# Minimum work-function metal thickness for a variability target

## Model

Take as a premise that a gate with work-function metal of thickness $\tau$ has the threshold voltage

$$V_T(\tau)=V_\infty+\Delta V\,e^{-\tau/b}.$$

The thick-film value $V_\infty$, the amplitude $\Delta V$ and the decay length $b$ are the same for all gates. Each gate has a single thickness $\tau=t+\delta$, with mean $t$ and a random deviation $\delta$ whose standard deviation $\sigma_t$ is independent of $t$. The model has no other source of variation. We seek the smallest $t$ at which the threshold standard deviation $\sigma_{V_T}$ does not exceed a limit $s$.

## Dimensional analysis and the linear bound

The inputs are two voltages and two lengths. For a given shape of the thickness distribution, the minimum of $t/b$ therefore depends on two groups:

$$A=\frac{|\Delta V|}{s},\qquad \epsilon=\frac{\sigma_t}{b}.$$

For $\epsilon\ll1$, linearizing in $\delta$ gives $\sigma_{V_T}=(|\Delta V|/b)\,e^{-t/b}\sigma_t$. The limit then requires

$$t\ge t_0=b\ln\frac{|\Delta V|\,\sigma_t}{b\,s}=b\ln(A\epsilon).\tag{1}$$

If $A\epsilon\le1$, this condition imposes no minimum.

## Finite noise

To reach large $\epsilon$ without negative thicknesses, assume $\delta$ is uniform on $[-h,h]$, with $h=\sqrt3\,\sigma_t$, and require $t\ge h$. Write $y=h/b=\sqrt3\,\epsilon$. Integration gives $\langle e^{-n\delta/b}\rangle=\sinh(ny)/(ny)$, and the moments $n=1,2$ yield

$$\sigma_{V_T}=|\Delta V|\,e^{-t/b}\sqrt{G},\qquad G=\frac{\sinh 2y}{2y}-\frac{\sinh^2y}{y^2}.$$

The requirement becomes $t\ge\max(h,t_1)$, where

$$t_1=b\ln\left(A\sqrt G\right).\tag{2}$$

**Small noise.** For $y\ll1$, $G=y^2/3+4y^4/45+\dots=\epsilon^2(1+4\epsilon^2/5+\dots)$. Taking the logarithm,

$$t_1\approx t_0+\frac{2\sigma_t^2}{5b}.\tag{3}$$

The correction is positive, so the linear bound underestimates the thickness in this regime.

**Large noise.** Factor out the growing exponential:

$$G=\frac{e^{2y}}{4y}\left[1-e^{-4y}-\frac{(1-e^{-2y})^2}{y}\right].$$

For $y\gg1$ the bracket approaches $1-1/y$, so

$$t_1\approx h+b\left[\ln\frac{A}{2\sqrt y}-\frac{1}{2y}\right].\tag{4}$$

The requirement now acts on $t-h$, the thinnest film in the population.

**Crossover.** Equating (3) and (4) cancels $A$. The root above unity is $y$ = 2.21, where both forms exceed (2) by 0.066 times $b$.

Beyond this crossover the error of the small-noise form (3) climbs steeply, while that of the large-noise form (4) falls toward zero. Each curve shows an approximation minus the full result (2), in units of $b$, and depends on $y$ alone because $A$ cancels. The linear bound (1) lies below the full result throughout, and its shortfall grows with $y$.

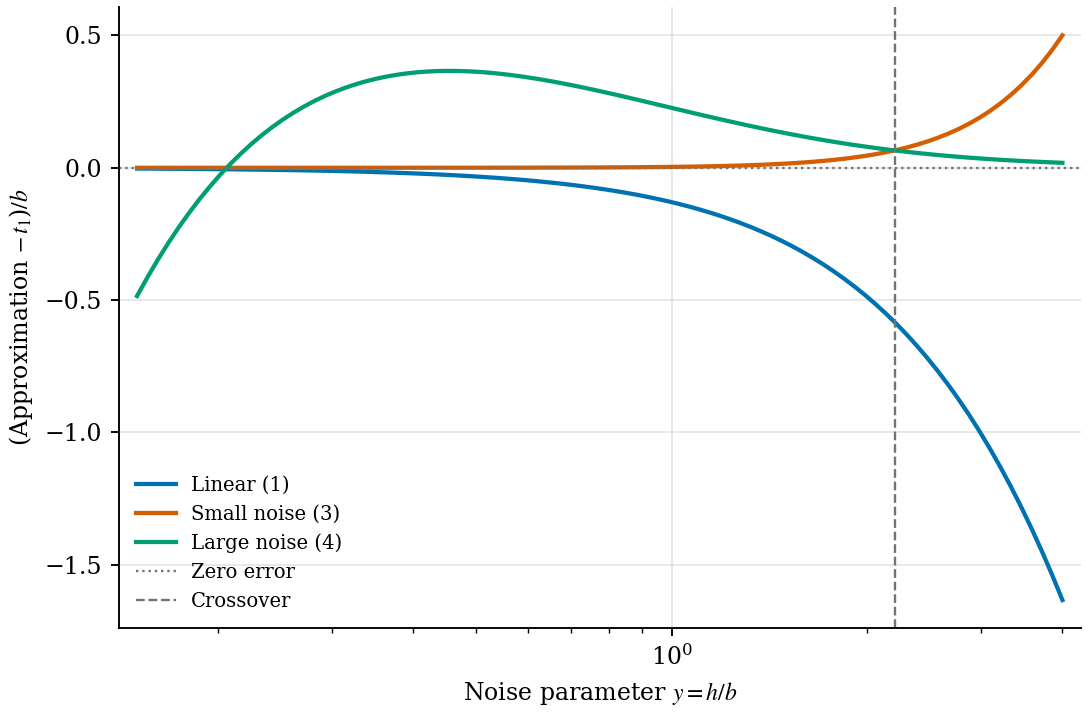

## Loose and tight targets

The variability limit binds when $t_1>h$, that is, when

$$A>A_c=\frac{e^y}{\sqrt G}.$$

The expansions of $G$ give $A_c\approx(1+y)/\epsilon$ for small $y$ and $A_c\approx2\sqrt y\,[1+1/(2y)]$ for large $y$. In terms of this crossover, $t_1-h=b\ln(A/A_c)$.

Just above it, with $\eta=A/A_c-1\ll1$, the extra thickness is $b(\eta-\eta^2/2+\dots)$. For tighter targets the growth is logarithmic: each halving of $s$ adds $b\ln2$.

## Short and long decay lengths

Define $b_0=A\sigma_t$, so that $t_0=b\ln(b_0/b)$. A short decay length flattens the threshold curve within a thin film, and a long one makes its slope small from the start. As $b$ approaches $b_0$, the linear bound vanishes as $d-d^2/(2b_0)$, with $d=b_0-b$, and the floor $h$ takes over.

Between these ends, $dt_0/db=\ln(b_0/b)-1$ vanishes at $b=b_0/e$. This is a maximum, since the second derivative is $-1/b$. There $\epsilon=e/A$, so for $A\gg1$ equation (3) applies. To first order, its correction is evaluated at the unshifted maximum:

$$t_{\mathrm{worst}}\approx\frac{|\Delta V|\,\sigma_t}{e\,s}+\frac{2e\,\sigma_t}{5A}.\tag{5}$$

The leading term scales as $\sigma_t/s$. A design that must cover an unknown $b$ thus pays linearly for a tighter target, whereas a design with known $b$ pays logarithmically.

## Numbers for a nanosheet gate

Take a deposition standard deviation of 0.1 nm, so $h$ = 0.173 nm. Assume the model parameters $|\Delta V|$ = 300 mV, $b$ = 1 nm and $s$ = 5 mV. All results below belong to this model.

The groups are $A$ = 60 and $\epsilon$ = 0.10. The limit binds for $s$ below 25.3 mV. Equation (1) gives 1.792 nm, and equation (2) gives 1.796 nm. The table adds three shorter assumed decay lengths, with all lengths in nm.

| $b$ | $y$ | Linear (1) | Small noise (3) | Large noise (4) | Full (2) |
|---|---|---|---|---|---|
| 0.05 | 3.46 | 0.239 | 0.319 | 0.305 | 0.304 |
| 0.1 | 1.73 | 0.409 | 0.449 | 0.457 | 0.447 |
| 0.3 | 0.577 | 0.899 | 0.912 | 1.016 | 0.912 |
| 1 | 0.173 | 1.792 | 1.796 | 1.564 | 1.796 |

**Space between sheets.** Assume a gap $g$ = 5 nm between the dielectric surfaces of adjacent sheets, and require that the two facing films fit: $2(t+h)\le g$. The mean thickness may then lie between 1.80 and 2.33 nm. At the upper end, $\sigma_{V_T}$ is 2.94 mV, the tightest target this gap allows. The worst case (5), 2.21 nm, also fits.

**Tuning range.** The variability limit is equivalent to

$$|V_T(t)-V_\infty|\le\frac{s}{\sqrt G}\approx\frac{s\,b}{\sigma_t},$$

where the last form holds for $\epsilon\ll1$. This ceiling is independent of $\Delta V$. Here, thinning the metal can move the nominal threshold at most 49.8 mV from its thick-film value while meeting the target.